# One-photon exchange in the Furry picture and its gauge invariance

## Conventions and results

The constant $\hbar$ and the speed of light are set to 1. The electron has mass $m$ and charge $e$, $\alpha=e^2/4\pi$, and the metric is $(+,-,-,-)$. The nucleus is fixed at the origin. In the Furry picture the electron field is expanded in the eigenfunctions of

$$h=\boldsymbol\alpha\cdot\mathbf p+\beta m+V(\mathbf r),\qquad h\psi_a=\varepsilon_a\psi_a, \tag{1}$$

with one real, local potential $V$ for all orbitals. The coupling to the quantised photon field is the perturbation. Transition densities and currents are $\rho_{ca}=\psi_c^\dagger\psi_a$ and $\mathbf j_{ca}=\psi_c^\dagger\boldsymbol\alpha\psi_a$. In $\langle cd|I|ab\rangle$ electron 1 goes from $a$ to $c$ and electron 2 from $b$ to $d$, and $r_{12}=|\mathbf r_1-\mathbf r_2|$.

The reference state is a single Slater determinant of bound orbitals. It differs in angular momentum, its projection or parity from every other state of the same electron number and unperturbed energy. One-photon exchange is the part of its energy shift of order $\alpha$ in which a photon connects two electrons. Self-energy and vacuum polarisation are separate terms of this order and are not included.

**Level shift.** For two electrons in the orbitals $a$ and $b$,

$$\Delta E=\operatorname{Re}\sum_P(-1)^P\langle Pa\,Pb|I(\varepsilon_{Pa}-\varepsilon_a)|ab\rangle, \tag{2}$$

where $P$ runs over the two permutations of $a,b$. In the Feynman gauge

$$I_F(\omega)=\alpha\,(1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2)\,\frac{e^{i|\omega|r_{12}}}{r_{12}}. \tag{3}$$

**Gauge invariance.** Each term of (2) has the same value in the Feynman and Coulomb gauges.

**Ground state.** For $V=-Z\alpha/r$ and the configuration $1s^2$,

$$\Delta E=m\alpha(Z\alpha)\left[\tfrac58+\left(1-\tfrac34\ln2\right)(Z\alpha)^2+O\big((Z\alpha)^4\big)\right], \tag{4}$$

where $1-\frac34\ln 2$ = 0.48014.

**Lithium-like bismuth.** With a point nucleus, one-photon exchange contributes 286.21 eV to the interval $2p_{1/2}-2s$ of Bi$^{80+}$.

## Problem 1. The interaction operator in two gauges

Write the photon propagator as

$$\langle0|T A_\mu(x_1)A_\nu(x_2)|0\rangle=i\int\frac{d\omega\,d^3k}{(2\pi)^4}\,e^{-i\omega(t_1-t_2)+i\mathbf k\cdot(\mathbf r_1-\mathbf r_2)}\,d_{\mu\nu}.$$

With $k=|\mathbf k|$, the Feynman gauge has $d_{\mu\nu}=g_{\mu\nu}/(k^2-\omega^2-i0)$. The Coulomb gauge has

$$d_{00}=\frac1{k^2},\qquad d_{0i}=d_{i0}=0,\qquad d_{ij}=-\frac{\delta_{ij}-k_ik_j/k^2}{k^2-\omega^2-i0}.$$

With $\alpha^\mu=(1,\boldsymbol\alpha)$, define

$$I(\omega)=e^2\alpha_1^\mu\alpha_2^\nu\int\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot(\mathbf r_1-\mathbf r_2)}\,d_{\mu\nu}.$$

Show that the Feynman gauge gives (3) and that the Coulomb gauge gives

$$I_C(\omega)=\alpha\left[\frac1{r_{12}}-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2\frac{e^{i|\omega|r_{12}}}{r_{12}}+(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)f_\omega\right],\qquad f_\omega=\frac{e^{i|\omega|r_{12}}-1}{\omega^2r_{12}}, \tag{5}$$

where the gradients act on $f_\omega$ and not on the orbitals. Find $I_C(0)$.

**Solution.** Integrate over the directions of $\mathbf k$ and close the contour in the upper half plane, around the pole at $k=|\omega|+i0$:

$$\int\frac{d^3k}{(2\pi)^3}\frac{4\pi\,e^{i\mathbf k\cdot\mathbf r}}{k^2-\omega^2-i0}=\frac1{i\pi r}\int_{-\infty}^{\infty}\frac{k\,e^{ikr}\,dk}{k^2-\omega^2-i0}=\frac{e^{i|\omega|r}}{r}.$$

Since $g_{\mu\nu}\alpha_1^\mu\alpha_2^\nu=1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2$, this proves (3). The same integral gives the first two terms of (5), the first with $\omega=0$. In the remaining term, $(\boldsymbol\alpha_1\cdot\mathbf k)(\boldsymbol\alpha_2\cdot\mathbf k)$ becomes $(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)$, and

$$\frac{4\pi}{k^2(k^2-\omega^2)}=\frac{4\pi}{\omega^2}\left[\frac1{k^2-\omega^2}-\frac1{k^2}\right]$$

is the Fourier transform of $f_\omega$. This proves (5).

For small $\omega$, $f_\omega=i/|\omega|-r_{12}/2+O(\omega)$. The gradients remove the constant, so at zero frequency we set $f_0=-r_{12}/2$. With $\hat{\mathbf r}=(\mathbf r_1-\mathbf r_2)/r_{12}$ one has $\partial_{1i}\partial_{2j}r_{12}=-(\delta_{ij}-\hat r_i\hat r_j)/r_{12}$. The result is the Coulomb–Breit operator

$$I_C(0)=\frac{\alpha}{r_{12}}\left[1-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\hat{\mathbf r})(\boldsymbol\alpha_2\cdot\hat{\mathbf r})}2\right].$$

## Problem 2. The level shift

Derive (2). Show also that a valence electron $v$ outside a $1s^2$ core adds to the shift of the core the amount

$$\Delta E_v=\operatorname{Re}\sum_c\big[\langle vc|I(0)|vc\rangle-\langle cv|I(\omega)|vc\rangle\big],\qquad\omega=\varepsilon_v-\varepsilon_c, \tag{6}$$

where $c$ runs over the two $1s$ orbitals.

**Solution.** Multiply the interaction $e\int\psi^\dagger\alpha^\mu\psi A_\mu\,d^3r$ by $e^{-\eta|t|}$, and call the resulting scattering operator $S_\eta$. By its symmetry the reference state does not mix with degenerate states, so the Gell-Mann–Low–Sucher formula applies. The shift is the real part of

$$\lim_{\eta\to0}\frac{i\eta}2\,e\frac{\partial}{\partial e}\ln\langle S_\eta\rangle.$$

The first-order term of $S_\eta$ changes the photon number and has zero expectation value. At order $e^2$ the expression is therefore $\lim i\eta\langle S^{(2)}_\eta\rangle$.

Apply Wick's theorem, with the two photon operators contracted and the four electron operators acting on the occupied orbitals. The pair $(a,b)$ goes into $(c,d)=(Pa,Pb)$ with the sign $(-1)^P$. The two ways of assigning the vertices to the electrons cancel the factor $1/2!$ of the expansion. The vertices and the propagator supply $(-i)^2i=-i$.

The time integral at the first vertex is

$$\int dt\,e^{-\eta|t|}e^{i(\varepsilon_c-\varepsilon_a-\omega)t}=\Delta_\eta(\omega-\varepsilon_c+\varepsilon_a),\qquad\Delta_\eta(z)=\frac{2\eta}{z^2+\eta^2}.$$

The second vertex gives the same factor, because $\varepsilon_d-\varepsilon_b=-(\varepsilon_c-\varepsilon_a)$. The exchange part is then

$$i\eta\langle S^{(2)}_\eta\rangle=\sum_P(-1)^P\int\frac{d\omega}{2\pi}\,\eta\,\Delta_\eta^2(\omega-\varepsilon_{Pa}+\varepsilon_a)\,\langle Pa\,Pb|I(\omega)|ab\rangle.$$

The weight $\eta\Delta_\eta^2/2\pi$ has unit integral and a width proportional to $\eta$. The matrix element is bounded and continuous in $\omega$. The limit thus sets $\omega=\varepsilon_{Pa}-\varepsilon_a$, which proves (2).

The operator acts on two electrons at a time, so for a larger determinant (2) is summed over all pairs of occupied orbitals. The pairs that contain $v$ give (6), since $I$ is even in $\omega$. The direct term carries zero frequency, and the exchange term carries the transition frequency.

## Problem 3. Current conservation and gauge invariance

Prove the continuity equation

$$\nabla\cdot\mathbf j_{ca}=i(\varepsilon_a-\varepsilon_c)\rho_{ca} \tag{7}$$

and, for any $\omega$, the relation

$$\langle cd|I_C(\omega)-I_F(\omega)|ab\rangle=-\alpha\big[\omega^2+(\varepsilon_c-\varepsilon_a)(\varepsilon_d-\varepsilon_b)\big]\langle cd|f_\omega|ab\rangle. \tag{8}$$

Conclude that (2) is the same in both gauges. Show further that it is unchanged when terms $k_\mu\xi_\nu+\xi'_\mu k_\nu$ are added to $d_{\mu\nu}$, where $k^\mu=(\omega,\mathbf k)$ and $\xi,\xi'$ are functions of $k^\mu$ for which the integrals converge.

**Solution.** Let $a$ and $c$ at first be eigenfunctions of Hamiltonians $h_a$ and $h_c$ of the form (1), with potentials $V_a$ and $V_c$. In $\psi_c^\dagger(h_a\psi_a)-(h_c\psi_c)^\dagger\psi_a$ the mass terms cancel and the kinetic terms combine into a divergence:

$$(\varepsilon_a-\varepsilon_c)\rho_{ca}=-i\nabla\cdot\mathbf j_{ca}+(V_a-V_c)\rho_{ca}.$$

For one common local potential the last term vanishes at every point, and (7) follows. For different potentials it remains as a source in the continuity equation.

Subtracting (3) from (5) gives

$$I_C-I_F=\alpha\big[(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)-\omega^2\big]f_\omega.$$

Integrate the first term by parts in both coordinates. There are no surface terms for bound orbitals with $r^2\mathbf j\to0$ at the origin. With (7),

$$\iint(\nabla\cdot\mathbf j_{ca})(\mathbf r_1)\,(\nabla\cdot\mathbf j_{db})(\mathbf r_2)\,f_\omega\,d^3r_1d^3r_2=-(\varepsilon_c-\varepsilon_a)(\varepsilon_d-\varepsilon_b)\langle cd|f_\omega|ab\rangle,$$

which proves (8). In each term of (2), $\omega=\varepsilon_c-\varepsilon_a=-(\varepsilon_d-\varepsilon_b)$, and the bracket in (8) is zero. The direct and exchange terms are therefore gauge invariant separately.

For the general change of gauge, the factor $k_\mu$ meets the current of electron 1. Integration by parts and (7) give

$$\int e^{i\mathbf k\cdot\mathbf r}(\omega\rho_{ca}-\mathbf k\cdot\mathbf j_{ca})\,d^3r=(\omega+\varepsilon_a-\varepsilon_c)\int e^{i\mathbf k\cdot\mathbf r}\rho_{ca}\,d^3r=0.$$

At electron 2 the exponential is $e^{-i\mathbf k\cdot\mathbf r}$, and $k_\nu$ produces the factor $\omega+\varepsilon_d-\varepsilon_b$, which also vanishes.

## Problem 4. Radial integrals in the Feynman gauge

Let $V$ be spherical and let $v$ have $j=1/2$. With $\mathbf n=\mathbf r/r$, the Pauli matrices $\boldsymbol\sigma$ and a unit two-spinor $\chi$, the $s$ orbitals ($\kappa=-1$, $\ell=0$) and $p_{1/2}$ orbitals ($\kappa=1$, $\ell=1$) are, in the standard representation,

$$\psi_s=\frac1{\sqrt{4\pi}\,r}\begin{pmatrix}G\chi\\-iF\,\boldsymbol\sigma\cdot\mathbf n\,\chi\end{pmatrix},\qquad\psi_p=\frac1{\sqrt{4\pi}\,r}\begin{pmatrix}-G\,\boldsymbol\sigma\cdot\mathbf n\,\chi\\iF\chi\end{pmatrix}.$$

The real radial functions obey

$$G'+\frac\kappa rG=(\varepsilon+m-V)F,\qquad F'-\frac\kappa rF=-(\varepsilon-m-V)G, \tag{9}$$

and $u=G^2+F^2$ has unit integral over $r$. Define the products

$$T=G_cG_v+F_cF_v,\qquad Q=G_cF_v-F_cG_v,\qquad M=G_cF_v+F_cG_v,$$

$$U=G_cF_v+\tfrac13F_cG_v,\qquad W=F_cG_v.$$

With the spherical Bessel functions $j_L,y_L$, and $r_<$, $r_>$ the smaller and the larger of $r_1,r_2$, define

$$R_L^\omega[A,B]=\int_0^\infty\!\!\int_0^\infty A(r_1)B(r_2)\,g_L\,dr_1dr_2,\qquad g_L=-\omega\,j_L(\omega r_<)\,y_L(\omega r_>),$$

and $R_L^\omega[A]=R_L^\omega[A,A]$. At $\omega=0$ the kernel is $g_L=r_<^L/[(2L+1)r_>^{L+1}]$. Show that

$$\Delta E_v=\alpha(2D_v-X_v),\qquad D_v=R_0^0[u_c,u_v],\qquad X_v=R_\ell^\omega[T]-Y_v, \tag{10}$$

where the exchange of currents gives

$$Y_s=R_1^\omega[Q]+2R_1^\omega[M],\qquad Y_p=3R_0^\omega[U]+\tfrac83R_2^\omega[W]. \tag{11}$$

**Solution.** Use $\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf n)=\mathbf n+i\,\mathbf n\times\boldsymbol\sigma$ and $(\boldsymbol\sigma\cdot\mathbf n)\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf n)=2\mathbf n(\boldsymbol\sigma\cdot\mathbf n)-\boldsymbol\sigma$. As matrices between $\chi_c^\dagger$ and $\chi_v$, the transition density and current of an $s$ orbital are

$$4\pi r^2\rho_{cv}=T,\qquad4\pi r^2\mathbf j_{cv}=-iQ\,\mathbf n+M\,\mathbf n\times\boldsymbol\sigma. \tag{12}$$

Those of a $p_{1/2}$ orbital are

$$4\pi r^2\rho_{cv}=-T\,\boldsymbol\sigma\cdot\mathbf n,\qquad4\pi r^2\mathbf j_{cv}=iU\boldsymbol\sigma-2iW\left[\mathbf n(\boldsymbol\sigma\cdot\mathbf n)-\tfrac13\boldsymbol\sigma\right]. \tag{13}$$

*Direct term.* For two $1s$ orbitals $Q=0$, and $\boldsymbol\sigma$ is traceless, so the total current of the core vanishes. The core density $2u_c/4\pi r^2$ and the valence density $u_v/4\pi r^2$ are spherical. Their interaction is $2\alpha D_v$.

*Exchange term.* Since $\rho_{vc}=\rho_{cv}^*$ and $\mathbf j_{vc}=\mathbf j_{cv}^*$, a real symmetric kernel gives a real integral. Taking the real part of (6) thus replaces $e^{i\omega r_{12}}$ by $\cos\omega r_{12}$. Its expansion in Legendre polynomials is

$$\frac{\cos\omega r_{12}}{r_{12}}=\sum_L(2L+1)\,g_L\,P_L(\mathbf n_1\cdot\mathbf n_2).$$

By the addition theorem, a term $A(r)O(\mathbf n)/4\pi r^2$ whose angular factor is a spherical harmonic of rank $L$ contributes $R_L^\omega[A]$ times the angular mean of $|\chi_c^\dagger O\chi_v|^2$. Different ranks do not mix. The sum over the two core spinors turns this square into $\chi_v^\dagger O^\dagger O\chi_v$, with the following weights.

| $O$ | rank $L$ | $O^\dagger O$ |
|---|---|---|
| $1$ | 0 | 1 |
| $\mathbf n$ or $\boldsymbol\sigma\cdot\mathbf n$ | 1 | 1 |
| $\mathbf n\times\boldsymbol\sigma$ | 1 | 2 |
| $\boldsymbol\sigma$ | 0 | 3 |
| $\mathbf n(\boldsymbol\sigma\cdot\mathbf n)-\frac13\boldsymbol\sigma$ | 2 | 2/3 |

The two currents in (12) have no cross term, because $\mathbf n\cdot(\mathbf n\times\boldsymbol\sigma)=0$. The last weight is multiplied by 4, from the coefficient of $W$ in (13). The currents enter (3) with a minus sign, and (10) and (11) follow.

## Problem 5. Radial integrals in the Coulomb gauge

For $\omega>0$, show that the Coulomb gauge replaces $X_v$ by

$$X_v^C=R_\ell^0[T]-Y_v^\perp,\qquad Y_v^\perp=Y_v-\frac{R_\ell^\omega[S]-R_\ell^0[S]}{\omega^2}, \tag{14}$$

where

$$S=Q'\quad(s),\qquad S=U'-\frac{2U}r-\frac43\left(W'+\frac Wr\right)\quad(p_{1/2}).$$

Verify that $X_v^C=X_v$, and show that $Y_s^\perp=2R_1^\omega[M]$.

**Solution.** The direct term is unchanged, since the core carries no current. In the exchange term the first two parts of (5) give $R_\ell^0[T]$ and $-Y_v$. The third part, integrated by parts, is the interaction of $\nabla\cdot\mathbf j_{cv}$ with its complex conjugate through $\operatorname{Re}f_\omega=(\cos\omega r_{12}-1)/\omega^2r_{12}$.

For a radial function $A$, the field $A\,\mathbf n\times\boldsymbol\sigma$ has no divergence, while

$$\nabla\cdot(A\boldsymbol\sigma)=A'\,\boldsymbol\sigma\cdot\mathbf n,\qquad\nabla\cdot\left\{A\left[\mathbf n(\boldsymbol\sigma\cdot\mathbf n)-\tfrac13\boldsymbol\sigma\right]\right\}=\frac23\left(A'+\frac{3A}r\right)\boldsymbol\sigma\cdot\mathbf n.$$

Hence $4\pi r^2\nabla\cdot\mathbf j_{cv}$ equals $-iS$ for (12) and $iS\,\boldsymbol\sigma\cdot\mathbf n$ for (13). These have rank $\ell$ and weight 1, which proves (14).

In both cases the continuity equation (7) reads $S=-\omega T$. Inserted in (14), it cancels $R_\ell^0[T]$ and leaves $R_\ell^\omega[T]-Y_v=X_v$.

Finally, $Y_v^\perp$ comes from $d_{ij}$, which projects on transverse currents. In (12) the radial current is a gradient and is removed by the projection. The current proportional to $M$ has no divergence and is kept whole. Therefore $Y_s^\perp=2R_1^\omega[M]$.

## Problem 6. The configuration $1s^2$

Take $V=-\zeta/r$ with $\zeta=Z\alpha<\sqrt3/2$, and put $\gamma=\sqrt{1-\zeta^2}$. From here on the radial functions are normalised in $x=m\zeta r$. The integrals are then taken over $x$ with the frequency $w=\omega/m\zeta$, and the prefactor $\alpha$ in (10) becomes $E_0=m\alpha\zeta$. The $1s$ solution of (9) has $\varepsilon_c=m\gamma$ and

$$G_c=\sqrt{\tfrac12(1+\gamma)u_c},\qquad F_c=-\sqrt{\tfrac12(1-\gamma)u_c},\qquad u_c=\frac{2^{2\gamma+1}x^{2\gamma}e^{-2x}}{\Gamma(2\gamma+1)}.$$

Show that

$$\Delta E(1s^2)=E_0\left(J_0+\tfrac23\zeta^2J_1\right), \tag{15}$$

$$J_0=\frac{1-b}\gamma,\qquad J_1=\frac{(2\gamma+1)J_0-4b}{2\gamma-1},\qquad b=\frac{\Gamma(4\gamma+1)}{2^{4\gamma}\,\Gamma(2\gamma+1)^2},$$

and derive (4).

**Solution.** Let $v$ in (6) be one of the $1s$ orbitals. The term $c=v$ cancels between its direct and exchange parts, and the other term is (2) for the pair. Equation (10) therefore applies, with $\omega=0$, $T=u_c$, $Q=0$ and $M=-\zeta u_c$. It gives (15) with $J_L=(2L+1)R_L^0[u_c]$.

Put $s=2\gamma$ and $x_<=t\,x_>$. The integral over $x_>$ is a gamma function, and

$$J_L=2^{2s+2}\,b\,K_L,\qquad K_L=\int_0^1\frac{t^{s+L}\,dt}{(1+t)^{2s+1}}.$$

Three relations fix the $K_L$:

$$K_{-1}+K_0=\frac{\Gamma(s)^2}{2\Gamma(2s)},\qquad s(K_{-1}-K_0)=2^{-2s},\qquad(s+1)K_0-(s-1)K_1=2^{-2s}.$$

The first is half of Euler's beta integral, which is symmetric under $t\to1/t$. The second and third follow by integrating the derivatives of $t^s(1+t)^{-2s}$ and $t^{s+1}(1+t)^{-2s}$ from 0 to 1. The first two give $J_0=2(1-b)/s$, and the third gives $J_1$.

At $\gamma=1$ one has $b=3/8$, $J_0=5/8$ and $J_1=3/8$. The logarithmic derivative of $b$ there is $4(\frac13+\frac14-\ln2)$, so that

$$\frac{db}{d\gamma}=\frac78-\frac32\ln2,\qquad\frac{dJ_0}{d\gamma}=-\frac32(1-\ln2).$$

With $\gamma=1-\zeta^2/2+O(\zeta^4)$, the charge term is $J_0=\frac58+\frac34(1-\ln2)\zeta^2+O(\zeta^4)$. The current term adds $\frac14\zeta^2+O(\zeta^4)$. Their sum is (4).

The step from (15) to (4) keeps only the terms through $\zeta^2$, and the figure compares the two for a point nucleus, in units of $E_0$ and as functions of $Z$, together with the charge term $J_0$. All three curves start from the nonrelativistic value $5/8$, and the gap between the full result and $J_0$ is the contribution of the currents. The expansion follows the full result for light nuclei but falls below it for heavy ones: at $Z$ = 83 it gives 0.801 instead of 0.841.

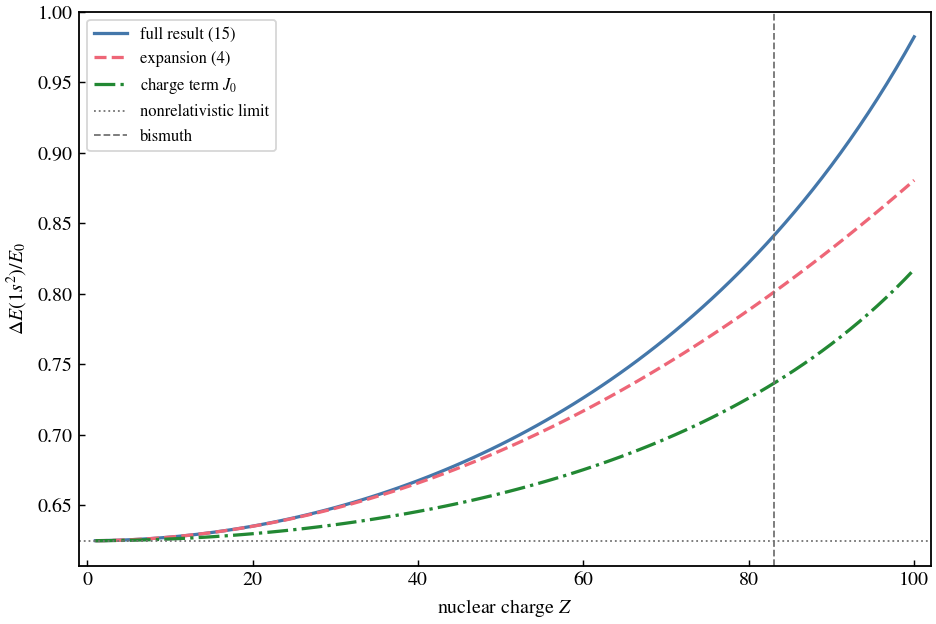

## Problem 7. The interval $2p_{1/2}-2s$

Put $N=\sqrt{2(1+\gamma)}$. The $2s$ and $2p_{1/2}$ solutions of (9) for the point nucleus have the common energy $\varepsilon_v=mN/2$ and the radial functions

$$G_v=C\sqrt{1+N/2}\;(\Lambda-1)\,\phi,\qquad F_v=-C\sqrt{1-N/2}\;(\Lambda+1)\,\phi, \tag{16}$$

$$\phi=\left(\frac{2x}N\right)^\gamma e^{-x/N},\qquad\Lambda=(N-\kappa)\left[1-\frac{2x}{N(2\gamma+1)}\right],\qquad C^2=\frac{2\gamma+1}{2N^2(N-\kappa)\Gamma(2\gamma+1)}.$$

Show that one-photon exchange separates $1s^22p_{1/2}$ from $1s^22s$ by

$$\delta=E_0\big[2(D_{2p}-D_{2s})-(X_{2p}-X_{2s})\big],\qquad w=\frac{N/2-\gamma}\zeta, \tag{17}$$

and that $\delta/E_0\to464/3^8$ as $\zeta\to0$.

**Solution.** The two configurations have the same unperturbed energy but opposite parity, and their magnetic substates differ in the projection of the angular momentum. Each determinant thus meets the condition on the reference state. The core shift (15) is common to both and cancels. The difference of the two shifts (10) is (17).

As $\zeta\to0$, the functions $F$ and the frequency $w$ are of order $\zeta$. Hence $Y_v\to0$ and $X_v\to R_\ell^0[T]$. The potential of one core electron becomes

$$\int_0^\infty\frac{u_c(x')}{x_>}\,dx'=\frac{1-(1+x)e^{-2x}}x.$$

The valence densities become $u_{2s}=x^2(2-x)^2e^{-x}/8$ and $u_{2p}=x^4e^{-x}/24$. Integrating them with this potential gives $D_{2s}=17/3^4$ and $D_{2p}=59/3^5$.

The exchange densities become $T_{2s}=x^2(2-x)e^{-3x/2}/\sqrt2$ and $T_{2p}=-x^3e^{-3x/2}/\sqrt6$. Then

$$X_{2s}=2\int_0^\infty dy\,T_{2s}(y)\int_y^\infty\frac{T_{2s}(x)}x\,dx=\frac{16}{3^6},$$

$$X_{2p}=\frac23\int_0^\infty dy\,y\,T_{2p}(y)\int_y^\infty\frac{T_{2p}(x)}{x^2}\,dx=\frac{112}{3^8}.$$

Inserting these four values in (17) gives $464/3^8$.

## Problem 8. Lithium-like bismuth

Model Bi$^{80+}$ as three electrons bound to a fixed point charge with $Z$ = 83. Evaluate (15), and evaluate $\delta$ in both gauges. Find what each gauge gives if the frequency in the exchange operator is replaced by zero, and compare $\delta$ with the limit of Problem 7.

**Solution.** The parameters are $\zeta$ = 0.60568, $\gamma$ = 0.79571, $N$ = 1.8951 and $E_0$ = 2258.5 eV. The exchange frequency is $\omega$ = 77.59 keV, or $w$ = 0.2507.

For the core, (15) gives 1663.5 eV from the charges and 236.2 eV from the currents. The sum, 1899.7 eV, shifts both levels equally.

By (16), each of $T,Q,M,U,W$ is $x^{2\gamma}e^{-(1+1/N)x}$ times a linear polynomial. Put $x_<=t\,x_>$ and expand $g_L$ in powers of $w$. The integral over $x_>$ is then a gamma function in each term, and the integral over $t$ is done numerically. The same substitution evaluates $D_v$. The table lists the contributions to $\Delta E_v$ in eV, each including the factor $E_0$. The transverse terms are computed from the currents, as $2R_1^w[M]$ for $2s$ and from (14) for $2p_{1/2}$.

| Contribution | $2s$ | $2p_{1/2}$ | $2p_{1/2}-2s$ |
|---|---|---|---|
| Direct term in both gauges, $2D_v$ | 1162.44 | 1386.59 | 224.15 |
| Feynman: charges, $-R_\ell^w[T]$ | -79.44 | -46.45 | 32.99 |
| Feynman: currents, $Y_v$ | 29.35 | 58.42 | 29.07 |
| **Total, Feynman gauge** | 1112.35 | 1398.56 | 286.21 |
| Coulomb: instantaneous, $-R_\ell^0[T]$ | -75.39 | -40.36 | 35.03 |
| Coulomb: transverse, $Y_v^\perp$ | 25.31 | 52.34 | 27.03 |
| **Total, Coulomb gauge** | 1112.35 | 1398.56 | 286.21 |

The division into a charge part and a current part depends on the gauge. The totals agree for each level, as (8) requires.

If the exchange operator is taken at zero frequency, the Feynman gauge gives (10) and (11) with static kernels, and the interval becomes 290.92 eV. The bracket in (8) is now $-(\varepsilon_v-\varepsilon_c)^2$ and no longer vanishes. Since $f_0=-r_{12}/2$ is the coefficient of $\omega^2$ in $\cos(\omega r_{12})/r_{12}$, the Coulomb gauge adds to the static $X_v$ the term of order $w^2$ of $R_\ell^w[T]$. Its interval is 286.57 eV. Dropping the frequency thus produces a gauge dependence of 4.35 eV.

With the frequency kept, the one-photon exchange contribution to the interval $2p_{1/2}-2s$ of Bi$^{80+}$ in the point-nucleus model is

**$\delta$ = 286.21 eV**

in both gauges, and it raises $2p_{1/2}$ relative to $2s$. In the Coulomb gauge it consists of 259.18 eV from the instantaneous interaction and 27.03 eV from the transverse photon. It is 1.79 times the nonrelativistic value $464E_0/3^8$ = 159.73 eV.